CROSSOVER WIDTH BETWEEN A BARRIER-LINED METAL AND A BARRIERLESS METAL

RESULT

Two metals fill equal trenches of width w. Metal 1 has a barrier and liner of total thickness t on each sidewall; metal 2 touches the trench walls directly. The resistivity of each metal is a constant plus a term inverse in the width of the metal itself:

ρ₁ = a₁ + b₁/(w − 2t),  ρ₂ = a₂ + b₂/w.

For tall lines the two resistances are equal when

w² [a₁(w − 2t) + b₁] = (w − 2t)² (a₂w + b₂),  w > 2t.  (1)

If a₂ > a₁, equation (1) has exactly one root w* above 2t. Metal 2 has the lower resistance for 2t < w < w*, and metal 1 has it for w > w*.

Two companion results follow from the same premises.

Shift of the crossover with the barrier, where u* = w* − 2t:

dw*/dt = 2g₁/(g₁ − g₂) > 2,
g₁ = a₁/u*² + 2b₁/u*³,  g₂ = a₂/w*² + 2b₂/w*³.  (2)

Break-even barrier at a prescribed width w, where r₂ = (a₂w + b₂)/w²:

t_be = (w − u_be)/2,  u_be = [a₁ + √(a₁² + 4b₁r₂)]/(2r₂).  (3)

If t_be is positive, metal 1 has the lower resistance at that width for 0 ≤ t < t_be, and metal 2 has it for t_be < t < w/2.

PREMISES AND CONVENTIONS

1. Both trenches are rectangular, with the same width w and height h. The width w includes the barrier.

2. The barrier and liner carry no current along the line.

3. The lines are tall: h/t → ∞. A barrier of thickness t on the trench floor leaves a metal height h − t, and (h − t)/h → 1. Both metals therefore count with the height h.

4. The parameters satisfy a₁ > 0, a₂ > 0, b₁ ≥ 0 and b₂ ≥ 0, and do not depend on w, t or h. The barrier thickness satisfies t > 0 unless t = 0 is stated.

5. The current density is uniform over the cross-section of each metal.

The width of metal 1 is u = w − 2t. The comparison uses r, the resistance per unit length multiplied by h. Its unit is the ohm. Since h is common to both lines, the smaller r belongs to the smaller resistance.

PROOF OF EQUATION (1)

A uniform conductor of resistivity ρ and cross-section S has resistance ρ/S per unit length. The cross-sections are hu for metal 1 and hw for metal 2. Multiplication by h gives

r₁ = ρ₁/u = a₁/u + b₁/u² = (a₁u + b₁)/u²,
r₂ = ρ₂/w = a₂/w + b₂/w² = (a₂w + b₂)/w².

Setting r₁ = r₂ and multiplying by u²w², which is positive for w > 2t, gives

w²(a₁u + b₁) = u²(a₂w + b₂).

With u = w − 2t this is equation (1). The multiplication is reversible for w > 2t, so each root in this range is a true crossing or contact of the two resistance curves.

PROOF THAT THE CROSSOVER IS UNIQUE

Measure the width of metal 1 in units of the total barrier width:

y = u/(2t),  so that u = 2ty and w = 2t(1 + y).

The range w > 2t becomes y > 0. Define

α = a₂/a₁,  β₁ = b₁/(2a₁t),  β₂ = b₂/(2a₁t).

Expand the difference of the two sides of equation (1):

u²(a₂w + b₂) − w²(a₁u + b₁)
= (2t)³a₁ [y²(α(1 + y) + β₂) − (1 + y)²(y + β₁)].

Collecting powers of y turns the bracket into

P(y) = Ay³ + By² − Cy − D,  (4)

A = α − 1,
B = α − 2 + β₂ − β₁,
C = 1 + 2β₁,
D = β₁.

Now divide by y² and call the quotient G:

G(y) = P(y)/y² = Ay + B − C/y − D/y².

Since r₂ − r₁ equals the expanded difference divided by u²w²,

r₂ − r₁ = a₁G(y)/[2t(1 + y)²].  (5)

The factor before G is positive, so G carries the sign of r₂ − r₁. Its derivative is

G′(y) = A + C/y² + 2D/y³.

For a₂ > a₁ we have A > 0, while C ≥ 1 and D ≥ 0. Hence G′ > 0 for all y > 0. Moreover G → −∞ as y → 0⁺, because of −C/y, and G → +∞ as y → ∞, because of Ay. A continuous, strictly increasing function with these limits has exactly one zero y*. The crossover is

w* = 2t(1 + y*).

Below it G < 0 and r₂ < r₁; above it G > 0 and r₁ < r₂. This proves the statement about which metal has the lower resistance.

The same function settles the other orders of a₁ and a₂:

• a₂ = a₁. Then G increases from −∞ towards B. There is one crossover if B > 0, which means b₂ − b₁ > 2a₁t, and none otherwise.

• a₂ < a₁. Then G′ decreases strictly from +∞ to the negative value A, so G has a single maximum and tends to −∞ at both ends. Equation (1) has two roots, one double root or none, according to whether the maximum is positive, zero or negative. With two roots, metal 1 has the lower resistance between them.

A BRACKET FOR THE ROOT

Let a₂ > a₁ and b₁ > 0, and let M be the larger of |B| and C. Then B ≥ −M and C ≤ M. Also D < C, because C − D = 1 + β₁ > 0, so D ≤ M. For y > 0,

P(y) ≥ Ay³ − M(y² + y + 1).

At y = 1 + M/A the identity (y − 1)(y² + y + 1) = y³ − 1 gives M(y² + y + 1) = A(y³ − 1), so the right-hand side equals A > 0. At the other end P(0) = −D < 0. The root therefore lies between

y = 0 and y = 1 + M/A,

and bisection of P on this interval finds it.

PROOF OF EQUATION (2)

Let a₂ > a₁. Along the crossover r₁(u) = r₂(w), with u = w − 2t. Differentiation of the two resistance functions gives

dr₁/du = −(a₁/u² + 2b₁/u³) = −g₁,
dr₂/dw = −(a₂/w² + 2b₂/w³) = −g₂.

At fixed t, the derivative of r₂ − r₁ with respect to w is g₁ − g₂. At the root G = 0, so equation (5) shows that this derivative is a positive factor times G′. Thus g₁ − g₂ > 0, and the implicit function theorem makes w* a differentiable function of t. Differentiating r₁(w* − 2t) = r₂(w*) with respect to t,

−g₁(dw*/dt − 2) = −g₂ dw*/dt,

hence dw*/dt = 2g₁/(g₁ − g₂). Because g₂ > 0, this exceeds 2. A thicker barrier raises the crossover width by more than the trench width that the added barrier occupies.

PROOF OF EQUATION (3)

Fix w. Then r₂ is fixed, and r₁ = r₂ reads

r₂u² − a₁u − b₁ = 0.

The product of the roots is −b₁/r₂ ≤ 0 and their sum is a₁/r₂ > 0, so one root is positive. It is u_be in equation (3), and t_be follows from w = u_be + 2t_be. Since r₁ falls as u grows, metal 1 has the lower resistance when u > u_be, which is the same as t < t_be.

TWO LIMITS

Let a₂ > a₁ in both limits.

Without size terms, b₁ = b₂ = 0, the condition a₁/(w − 2t) = a₂/w gives

w_b = 2ta₂/(a₂ − a₁).  (6)

At this width u/w = a₁/a₂. When the size terms are restored, the terms with a₁ and a₂ still cancel there, and

r₁ − r₂ = b₁/u² − b₂/w² = (b₁a₂² − b₂a₁²)/(a₁²w_b²).

If b₁a₂² > b₂a₁², metal 1 has the higher resistance at w_b, so w* > w_b. If the inequality is reversed, w* < w_b.

Without a barrier, t = 0, the condition a₁ + b₁/w = a₂ + b₂/w gives

w₀ = (b₁ − b₂)/(a₂ − a₁),  (7)

which is a positive width if b₁ > b₂. If b₁ ≤ b₂, metal 1 has the lower resistance at every width when t = 0. For t > 0 a crossover exists in either case, by the uniqueness proof.

NUMERICAL ILLUSTRATION: COPPER WITH BARRIER AGAINST BARRIERLESS MOLYBDENUM

Metal 1 represents copper with a barrier and liner of t = 3 nm per side. Metal 2 represents barrierless molybdenum. The four resistivity parameters are assumed, and the results belong to this model pair:

a₁ = 20 Ω nm,  b₁ = 700 Ω nm²,
a₂ = 60 Ω nm,  b₂ = 600 Ω nm².

In these units 10 Ω nm = 1 µΩ cm. Here a₂ > a₁, so there is one crossover. The coefficients of equation (4) are

A = 2,  B = 0.167,  C = 12.7,  D = 5.83.

The bracket runs from y = 0 to y = 7.33, and the root is y* = 2.68. Therefore

u* = 2ty* = 16.1 nm,
w* = u* + 2t = 22.1 nm.

At this width the resistivities are ρ₁ = 63.5 Ω nm and ρ₂ = 87.2 Ω nm. Dividing each by its own metal width gives the common value r = 3.94 Ω.

Trench widths on either side confirm the order:

w = 16 nm: r₁ = 9 Ω, r₂ = 6.09 Ω; metal 2 is lower.
w = 40 nm: r₁ = 1.19 Ω, r₂ = 1.88 Ω; metal 1 is lower.

Equation (6) gives w_b = 9 nm from the barrier without size terms, and equation (7) gives w₀ = 2.50 nm from the size terms without a barrier. The full crossover width is larger than the sum of the two.

Equation (2) gives dw*/dt = 4.62, the initial rate at which the crossover width falls when the barrier on each side is thinned. At w = 16 nm, equation (3) gives t_be = 1.76 nm. For the lined metal to have the lower resistance in that trench, its barrier and liner must be thinner than this value on each side.

The plot below shows the crossover width w* and the barrier-only estimate w_b against t, with a₁ = 20 Ω nm, b₁ = 700 Ω nm², a₂ = 60 Ω nm and b₂ = 600 Ω nm² held fixed. Metal 1 has the lower resistance above the w* curve, which rises most steeply for the thinnest barriers and stays above w_b. The horizontal line marks the trench of w = 16 nm and meets the w* curve at t_be.

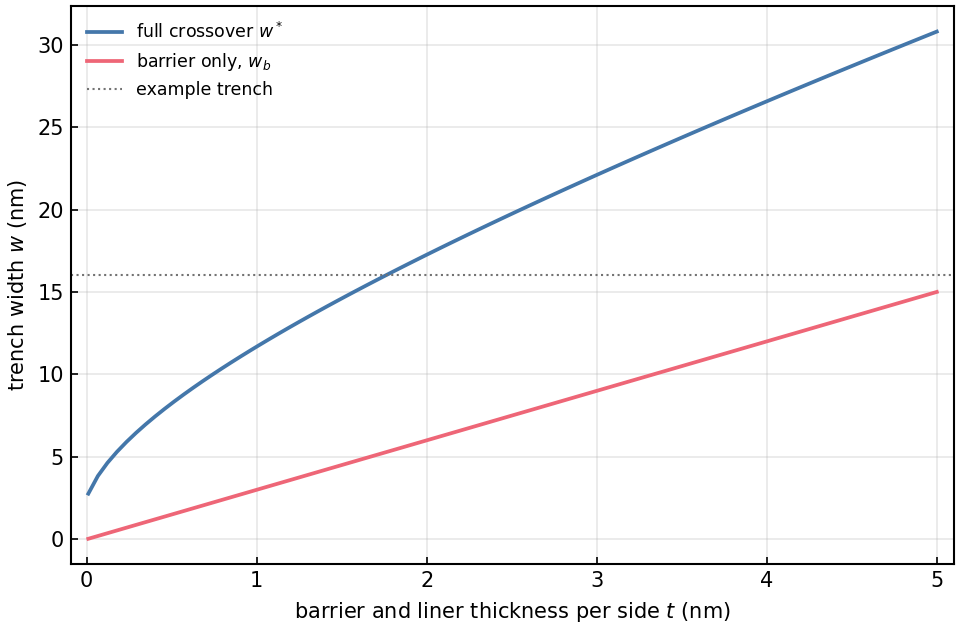

